# Graphene on oxide: when neighbouring contact bonds are not independent

Random contact stiffness lets a phonon change its in-plane wavevector as it crosses an interface. The expression in section 1 for this extra heat path assumes that the stiffness of one bond says nothing about the stiffness of the next. This tutorial drops that assumption, derives the first correction, and evaluates it for a model of graphene on silicon dioxide.

The model has one displacement component per site. A square-lattice sheet with bending stiffness stands for graphene, and a simple cubic lattice stands for the oxide. All numbers below belong to this model.

## 1. The result with independent bonds

Each side has $N$ interface sites with periodic boundaries in the plane. Site $i$ of the sheet, with displacement $u_i$, is joined to site $i$ of the substrate, with displacement $v_i$, by a spring of energy

$$\tfrac12 k_i\,(u_i-v_i)^2 .$$

The bonds have mean $k$ and variance $s^2$. Let $g_1$ and $g_2$ be the retarded surface Green functions of the two separated sides, defined as inverses of $m\omega^2-\Phi-\Sigma$. Here $m$ is the site mass, $\Phi$ the force-constant matrix and $\Sigma$ the self-energy of the bath or of the deeper layers. Displacements are not mass-weighted, so $g$ has the unit m/N.

The Caroli formula for harmonic transmission is

$$\mathcal T=\mathrm{Tr}\left[\Gamma_1 G_{12}\Gamma_2 G_{12}^\dagger\right],\qquad \Gamma=i(\Sigma-\Sigma^\dagger).$$

To first order in the bonds, $G_{12}=-g_1Kg_2$ with $K=\mathrm{diag}(k_i)$. The springs also add $k_i$ to the on-site force constants, but this changes $\mathcal T$ at third order and beyond. With $A=-\mathrm{Im}\,g=\tfrac i2(g-g^\dagger)$ and the identity $g\Gamma g^\dagger=i(g-g^\dagger)$, the second-order transmission is

$$\mathcal T=4\,\mathrm{Tr}[KA_1KA_2]=4\sum_{ij}A_{1,ij}A_{2,ji}\,k_ik_j .$$

From here on, $\mathcal T$ means this second-order term. The bond strengths go to zero first, at fixed $N$ and fixed bath damping.

Both sides are periodic in the plane, so $A$ is diagonal in the in-plane wavevector $\mathbf q$, with eigenvalues $a(\mathbf q)$. Write $b$ for the average of $a(\mathbf q)$ over $\mathbf q$, which equals every diagonal element $A_{ii}$.

**This is where the assumption enters.** For uncorrelated bonds,

$$\langle k_ik_j\rangle=k^2+s^2\delta_{ij}.$$

The Kronecker delta keeps the diagonal elements of $A_1$ and $A_2$ in the disorder term, and the mean transmission becomes

$$\langle\mathcal T\rangle_0=4\Big[k^2\sum_{\mathbf q}a_1(\mathbf q)a_2(\mathbf q)+Ns^2\,b_1b_2\Big].$$

The first term conserves $\mathbf q$. The second connects every sheet wavevector to every substrate wavevector with equal weight.

## 2. Dropping the assumption

Let the covariance of two bonds depend on their separation $\mathbf r$:

$$\langle k_ik_j\rangle=k^2+C(\mathbf r_i-\mathbf r_j),\qquad C(0)=s^2 .$$

The same trace now gives

$$\langle\mathcal T\rangle=4\Big[k^2\sum_{\mathbf q}a_1a_2+N\sum_{\mathbf r}C(\mathbf r)A_1(\mathbf r)A_2(\mathbf r)\Big],$$

where $A(\mathbf r)$ is the matrix element between sites separated by $\mathbf r$. The term $\mathbf r=0$ is the old disorder term. The first correction comes from the four nearest neighbours, for which $C=\rho s^2$. The number $\rho$ is the correlation coefficient of adjacent bonds.

### The neighbour element of $A$

Measure $\mathbf q$ in units of the inverse lattice spacing and define

$$e(\mathbf q)=4-2\cos q_x-2\cos q_y,\qquad 0\le e\le 8 .$$

In this model $a_1$ and $a_2$ depend on $\mathbf q$ through $e$. The four neighbour elements are therefore equal, and each is

$$A(\boldsymbol\delta)=\Big\langle a\,\frac{\cos q_x+\cos q_y}{2}\Big\rangle_{\mathbf q}=\Big\langle a\Big(1-\frac e4\Big)\Big\rangle_{\mathbf q}=b\Big(1-\frac{\bar e}{4}\Big).$$

Here $\bar e=\langle a\,e\rangle_{\mathbf q}/b$ is the mean of $e$ weighted with $a$.

### The correction

The four neighbours add $4\cdot4\rho Ns^2A_1(\boldsymbol\delta)A_2(\boldsymbol\delta)$ to the transmission. Divided by the uncorrelated disorder term $4s^2Nb_1b_2$, this is

$$\boxed{R=4\rho\Big(1-\frac{\bar e_1}{4}\Big)\Big(1-\frac{\bar e_2}{4}\Big)}$$

The disorder term is multiplied by $1+R$. The momentum-conserving term is unchanged.

### What the correction does to the channels

The disorder term can also be written as a sum over pairs of wavevectors:

$$\mathcal T_{\rm dis}=\frac4N\sum_{\mathbf q,\mathbf q'}a_1(\mathbf q)\,a_2(\mathbf q')\,S(\mathbf q-\mathbf q'),$$

$$S(\mathbf p)=s^2\left[1+2\rho(\cos p_x+\cos p_y)\right].$$

The function $S(\mathbf p)$ is the strength with which the bonds supply the in-plane wavevector $\mathbf p$. Independent bonds give a flat $S$. Positive correlation raises it to $s^2(1+4\rho)$ at $\mathbf p=0$ and lowers it to $s^2(1-4\rho)$ at the zone corner. Correlation thus moves strength from large wavevector changes to small ones.

A covariance cannot have a negative $S$. On a large lattice with nearest-neighbour correlation this requires $|\rho|\le1/4$. Since both brackets in $R$ lie between $-1$ and $1$, it follows that $|R|\le4|\rho|\le1$.

## 3. A contact model with correlated bonds

A value of $\rho$ follows from a simple picture of the contact. Assume that each bond stiffness is the mean $k$ plus five independent random contributions of equal variance $\sigma^2$. One belongs to the site itself. Each of the other four belongs to a link between the site and one neighbour, and is shared by both ends of that link.

- The variance of a bond is $s^2=5\sigma^2$.
- Two neighbours share one contribution, so their covariance is $\sigma^2$.
- Bonds farther apart share nothing, so their covariance is zero.

This gives $\rho=1/5$, and the nearest-neighbour correction is then the complete correction. If every contribution takes the values $\pm\sigma$ with equal probability, the softest possible bond is $k-5\sigma$. All bonds are positive when $k>\sqrt5\,s$.

## 4. The two sides of the interface

**Sheet.** The bending energy gives the force constant $Be^2$ with stiffness $B$. A weak internal bath keeps the sheet phonons at the sheet temperature. After the bond limit, let the bath damping go to zero. Then

$$a_1=\pi\,\delta(m\omega^2-Be^2).$$

A sheet phonon of energy $E=\hbar\omega$ has a single value of $e$:

$$\bar e_1=\frac{E}{E_s},\qquad E_s=\hbar\sqrt{B/m}.$$

The assumed value is $E_s=$ 4 meV, which puts the top of the sheet band at $8E_s=$ 32 meV.

**Substrate.** The cubic lattice has site mass $M$, spring constant $f$ and a free surface. Define

$$W=\Big(\frac{E}{E_f}\Big)^2,\qquad E_f=\hbar\sqrt{f/M},$$

with the assumed value $E_f=$ 17 meV. For each $\mathbf q$ the substrate is a semi-infinite chain. Set $W-e=2(1-\cos\theta)$ with $0<\theta<\pi$. The chain recursion gives

$$g_2=\frac{1-i\cot(\theta/2)}{2f},\qquad a_2=\frac{1}{2f}\sqrt{\frac{4}{W-e}-1}$$

for $0<W-e<4$, and $a_2=0$ outside this range.

**Momentum-conserving term.** A sheet phonon has $e=E/E_s$. Across the whole sheet band this exceeds $W$, because $8E_s^2<E_f^2$ for the assumed energies. The substrate then has no propagating phonon with the same $\mathbf q$ and the same energy. The first term of $\langle\mathcal T\rangle$ vanishes, and the disorder term carries all the heat at this order.

**Averages over $\mathbf q$.** The density of $e$ values on the square lattice is

$$n(e)=\frac{K\big(1-(1-e/4)^2\big)}{2\pi^2},\qquad K(\mu)=\int_0^{\pi/2}\frac{d\varphi}{\sqrt{1-\mu\sin^2\varphi}} .$$

The sheet average is $b_1=\pi n(e_s)/(2Be_s)$ with $e_s=E/E_s$. For the substrate, $W<4$ throughout the sheet band, and the substitution $e=W(1-t^2)$ removes the square-root singularity:

$$b_2=\frac{\sqrt W}{f}\int_0^1 w(t)\,dt,\qquad w(t)=n\big(W(1-t^2)\big)\sqrt{4-Wt^2}.$$

The mean $\bar e_2$ follows by weighting $e=W(1-t^2)$ with the same $w(t)$. Masses and spring constants enter $R$ through $E_s$ and $E_f$, while $k$ and $s$ cancel.

## 5. Size of the correction at one phonon energy

| Phonon energy (meV) | $\bar e_1$ | $\bar e_2$ | $R$ |
|---|---|---|---|
| 4 | 1 | 0.0370 | 0.594 |
| 12 | 3 | 0.338 | 0.183 |
| 24 | 6 | 1.44 | −0.256 |

The sign changes at $E=4E_s=$ 16 meV, where the sheet bracket vanishes. Below this energy neighbouring sheet sites have a positive element $A_1(\boldsymbol\delta)$, and two stiff neighbouring bonds reinforce each other. Above it the element is negative, and their contributions partly cancel.

This agrees with the wavevector picture. A low-energy sheet phonon needs a small change of wavevector to enter the substrate, where correlated bonds have more strength. A phonon near the top of the sheet band needs a large change, where they have less.

The full correction $R$ is compared with the same expression with the substrate bracket set to 1, across the sheet band for $\rho=1/5$, $E_s=$ 4 meV and $E_f=$ 17 meV. The two curves nearly coincide at low energy and cross zero together at $E=4E_s$. Towards the top of the band they separate clearly, because the substrate bracket weakens the negative correction.

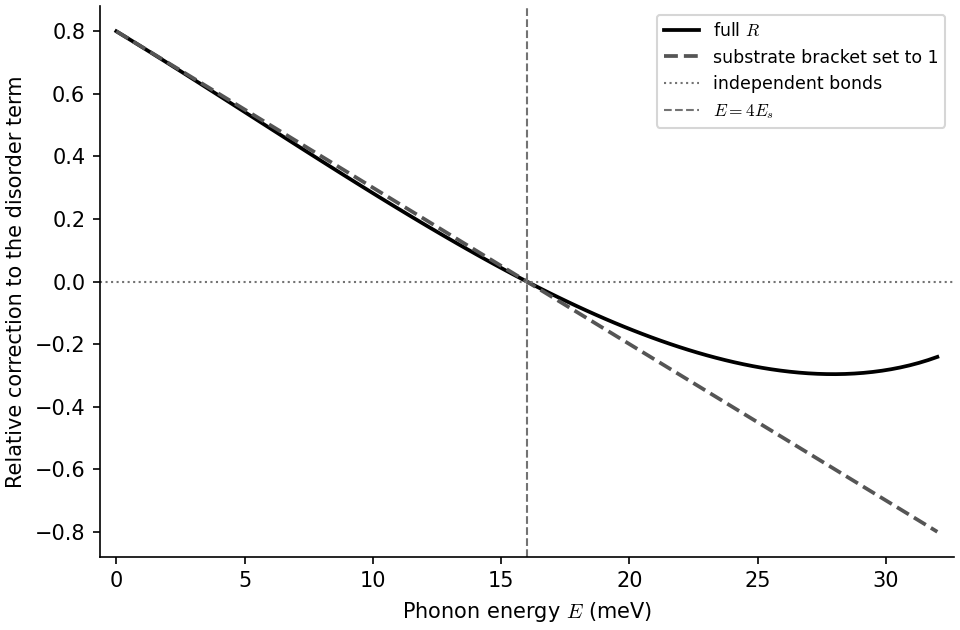

## 6. Size of the correction in the thermal conductance

For a small temperature difference around $T$, the Landauer conductance is

$$G=\frac{k_B}{h}\int_0^{8E_s}\mathcal T(E)\,F(E)\,dE,\qquad F=\Big(\frac{x/2}{\sinh(x/2)}\Big)^2,\quad x=\frac{E}{k_BT}.$$

Write $y=E/E_s$. The factor $1/y$ in $b_1$ cancels the factor $\sqrt W\propto y$ in $b_2$. The uncorrelated disorder term is therefore weighted by $n(y)\,F\int_0^1w\,dt$, and the relative change of the conductance is

$$\bar R(T)=4\rho\,\frac{\displaystyle\int_0^8dy\,n(y)F\Big(1-\frac y4\Big)\int_0^1dt\,w\Big(1-\frac e4\Big)}{\displaystyle\int_0^8dy\,n(y)F\int_0^1dt\,w},\qquad e=W(1-t^2).$$

| Temperature (K) | $\bar R$ | $\sqrt{1+\bar R}$ |
|---|---|---|
| 30 | 0.451 | 1.20 |
| 100 | 0.122 | 1.06 |
| 300 | 0.0583 | 1.03 |

The correction is positive at all three temperatures and falls from each one to the next. Two limits explain the trend.

**Low temperature.** As $T\to0$, the factor $F$ leaves phonons with $y\to0$. Both brackets then tend to 1, and $\bar R\to4\rho=4/5$.

**High temperature and stiff substrate.** For $k_BT\gg8E_s$, the factor $F$ tends to 1. For $E_f\gg8E_s$, $W$ tends to zero, so $e\to0$ in the substrate and the $t$ integral becomes a constant. What remains is

$$\bar R\to4\rho\int_0^8n(y)\Big(1-\frac y4\Big)dy=0,$$

because the mean of $e(\mathbf q)$ over the zone is 4. Every sheet mode then has the same weight. The gain of the lower half of the band and the loss of the upper half cancel.

At 300 K neither limit is fully reached in the model. The remainder in the table comes from the finite temperature and from the finite stiffness of the substrate.

## 7. Consequence for extracting a stiffness spread

Suppose that a conductance produced by this model is fitted with the uncorrelated formula. That formula has $G\propto s^2$, while the correlated bonds give $G\propto s^2(1+\bar R)$. The fit returns

$$s_{\rm fit}=s\sqrt{1+\bar R(T)} .$$

The last column of the table is this ratio. The fitted spread is too large at each listed temperature, and it decreases with temperature although the bonds themselves are fixed.

To estimate the effect for another contact model with the same two lattices:

1. Find the correlation coefficient $\rho$ of adjacent bonds.
2. Check that $|\rho|\le1/4$ and that bonds farther apart are uncorrelated. If they are correlated, add the corresponding terms $C(\mathbf r)A_1(\mathbf r)A_2(\mathbf r)$.
3. Multiply the tabulated $R$ or $\bar R$ by $5\rho$, since both are proportional to $\rho$ and the tables use $\rho=1/5$.

**Example.** Let the contribution of the site itself have variance $4\sigma^2$ instead of $\sigma^2$, with the four shared contributions unchanged. Then $s^2=8\sigma^2$ and $\rho=1/8$. The conductance correction at 30 K is multiplied by $5/8$, which gives 0.282.

The premises behind these results are scalar displacements, harmonic lattices that are periodic in the plane, second order in the bond stiffness, and a sheet damping that tends to zero after the bond strength. If, in addition, only adjacent bonds are correlated, all with the same $\rho$, the disorder term of this model at each phonon energy is multiplied by $1+R$.